**Inferring hydrogen transfer parameters from a biased bake**

Hydrogen released at the gate side of an oxide can be recaptured there or transferred to the channel side. Three threshold readings fix the transfer curve, but they leave open which site density belongs to which side. A fourth reading, from a second device, settles this.

**Model and conventions**

A polysilicon-gated SiON pMOSFET is baked under constant bias at 300 °C. All densities are per unit area. At t = 0 the G gate-side sites are full, the M channel-side precursors are empty, and no hydrogen is mobile. Each full gate site releases its atom at rate k. Emptied gate sites and empty precursors capture mobile atoms with the same coefficient c. The channel side releases none.

Let X be the transferred density and N the mobile density. Capture is taken as fast: c → ∞ at fixed k, so that N → 0. Then X gate sites are empty, G − X are full, and M − X precursors are free. The density of open traps is X + (M − X) = M. Balancing release against capture gives

k(G − X) = cNM.

Transfer proceeds at the rate dX/dt = cN(M − X), hence

dX/dt = k(G − X)(M − X)/M.

For M ≠ G, separation of variables with X(0) = 0 gives

X = GM(E − 1)/(ME − G), E = exp[k(M − G)t/M].

Each transferred atom is taken to add one charge +q at the oxide–channel interface. The gate is an equipotential up to its oxide interface, where the gate-side sites lie, so their charge does not shift the threshold. The magnitude of the threshold shift is therefore V = qX/C, with C the oxide capacitance per area. The model oxide has an assumed relative permittivity of 5 and an assumed thickness of 3 nm.

**Problem**

The following readings were made for this exercise and rounded to 0.1 mV. The clock counts bake time, and no hydrogen moves during a reading. The time unit is τ = 10000 s.

Device 1, bake time τ: V₁ = 90.5 mV
Device 1, bake time 2τ: V₂ = 109.0 mV
Device 1, bake time 4τ: V₃ = 118.0 mV
Device 2, bake time 2τ: V_c = 88.0 mV

Device 2 differs from device 1 in one respect: its precursor density is M/2. Find G, M and k, and the errors that rounding of the readings causes in them.

**Inversion**

Define g = qG/C and m = qM/C, with reciprocals u = 1/g and v = 1/m. Let wᵢ = 1/Vᵢ, and let Z be the value of E at t = τ. Taking the reciprocal of the solution gives

1/V = u + (u − v)/(Zⁿ − 1), n = t/τ = 1, 2, 4.

Differences remove the constant u:

A = w₁ − w₂ = (u − v)Z/(Z² − 1),
B = w₂ − w₃ = (u − v)Z²/(Z⁴ − 1).

Their ratio contains Z alone:

ρ = A/B = Z + 1/Z.

The data give ρ = 2.680. The root above 1 is

Z = [ρ + √(ρ² − 4)]/2 = 2.232.

Since u − v = A(Z − 1/Z), the remaining parameters follow:

u = w₁ − A(1 + 1/Z),
v = w₁ − A(1 + Z),
k = u ln Z/[τ(u − v)].

This root gives g = 119.99 mV, m = 200.5 mV and k = 2.000 × 10⁻⁴ s⁻¹.

**The second root**

The other root is 1/Z. Replacing Z by 1/Z exchanges u and v, and so exchanges G and M. The rate constant becomes kG/M = 1.197 × 10⁻⁴ s⁻¹. Both parameter sets produce the same X(t), because the rate equation depends on k/M and on the product (G − X)(M − X), and neither changes under this exchange. More readings on device 1 therefore cannot separate the two sets.

Device 2 can. Its shift cannot exceed the value at which all its precursors are filled. In the exchanged set that ceiling is g/2 = 60.0 mV, below the reading of 88.0 mV. The exchanged set is rejected, and M > G.

The retained set predicts for device 2

F = gm′(e − 1)/(m′e − g), m′ = m/2, e = exp[2kτ(1 − g/m′)],

which equals 88.14 mV. Whether this agrees with the reading depends on the errors.

Which of the two parameter sets can account for both devices? The threshold shift is plotted against bake time in units of τ = 10000 s, for the retained set (g = 119.99 mV, m = 200.5 mV, k = 2.000 × 10⁻⁴ s⁻¹) and for the exchanged set, in which g and m trade places and the rate constant is 1.197 × 10⁻⁴ s⁻¹. The two sets share one curve on device 1 but separate on device 2, where the exchanged set levels off well below the reading and the retained set passes close to it.

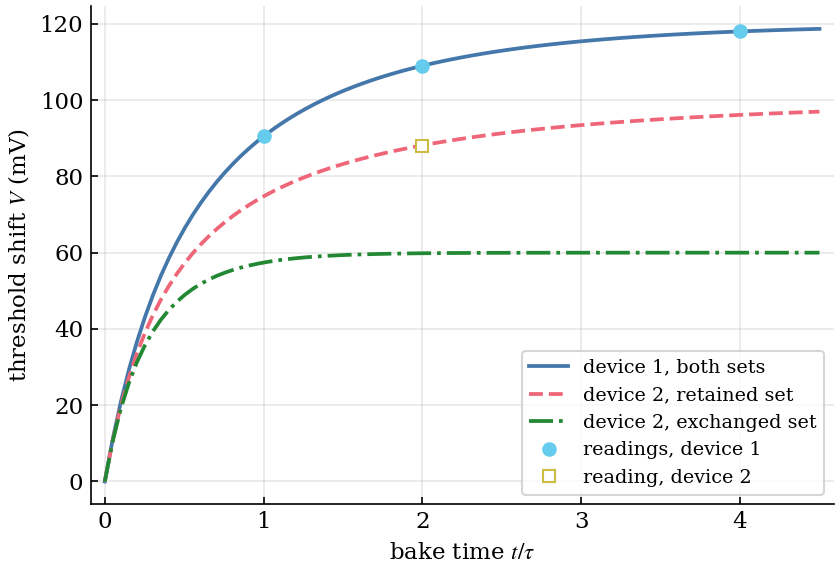

**How reading errors carry through**

To first order, dwᵢ = −dVᵢ/Vᵢ². Write du = Σαᵢdwᵢ and dv = Σβᵢdwᵢ. Let θ = ln Z, so that ρ = 2 cosh θ and

dθ = (dA − ρ dB)/[B(Z − 1/Z)].

Differentiating u and v, and inserting dA = dw₁ − dw₂ and dB = dw₂ − dw₃, gives

α₁ = 2/[Z(Z² − 1)], α₃ = (Z² + 1)²/[Z²(Z² − 1)],
β₁ = −2Z³/(Z² − 1), β₃ = −(Z² + 1)²/(Z² − 1).

Adding one constant to all three wᵢ leaves Z unchanged and adds that constant to u and v. Hence α₂ = 1 − α₁ − α₃ and β₂ = 1 − β₁ − β₃. Because dg = −g²du and dm = −m²dv,

∂g/∂Vᵢ = g²αᵢ/Vᵢ², ∂m/∂Vᵢ = m²βᵢ/Vᵢ².

For the rate constant, write dθ = Σγᵢdwᵢ, where

γ₁ = 1/[B(Z − 1/Z)], γ₂ = −(1 + ρ)γ₁, γ₃ = ργ₁.

The logarithm of the formula for k then gives

∂ln k/∂Vᵢ = −[γᵢ/θ + αᵢ/u − (αᵢ − βᵢ)/(u − v)]/Vᵢ².

The sensitivities at the measured point are:

V₁: ∂g/∂V₁ = 0.395; ∂m/∂V₁ = −27.4; ∂ln k/∂V₁ = 0.0869 mV⁻¹
V₂: ∂g/∂V₂ = −1.25; ∂m/∂V₂ = 52.7; ∂ln k/∂V₂ = −0.0982 mV⁻¹
V₃: ∂g/∂V₃ = 1.86; ∂m/∂V₃ = −25.9; ∂ln k/∂V₃ = 0.0241 mV⁻¹

Rounding errors are taken as independent and uniform over an interval of width r = 0.1 mV. Each has standard deviation s = r/√12 = 0.0289 mV. For any inferred quantity Q,

σ_Q = s[Σ(∂Q/∂Vᵢ)²]^(1/2).

This yields σ_g = 0.066 mV, σ_m = 1.9 mV and σ_k/k = 0.38 %. The relative error of m exceeds that of g.

For device 2 the chain rule gives dF = (∂F/∂g)dg + (∂F/∂m)dm + (∂F/∂k)dk. With the sensitivities above, σ_F = 0.38 mV. The prediction and the reading differ by 0.14 mV, which is less than σ_F, so the retained set agrees with device 2.

The choice of τ affects σ_m. For fixed M > G, as τ → 0 one has Z → 1 and Vᵢ → 0, so |β₁|/V₁² diverges. As τ → ∞, V₃ → g while |β₃| grows as Z², so σ_m diverges again. Being continuous in between, σ_m has a minimum at a finite τ.

**Result**

Converting with G = Cg/q and M = Cm/q, for the assumed oxide:

G = 1.105 × 10¹² cm⁻², with standard deviation 6.1 × 10⁸ cm⁻²
M = 1.847 × 10¹² cm⁻², with standard deviation 1.7 × 10¹⁰ cm⁻²
k = 2.000 × 10⁻⁴ s⁻¹, with standard deviation 7.7 × 10⁻⁷ s⁻¹

These deviations contain the rounding of the readings alone. A relative error dC/C in the capacitance adds the same relative error to G and to M. It leaves k unchanged, since C does not enter the formula for k.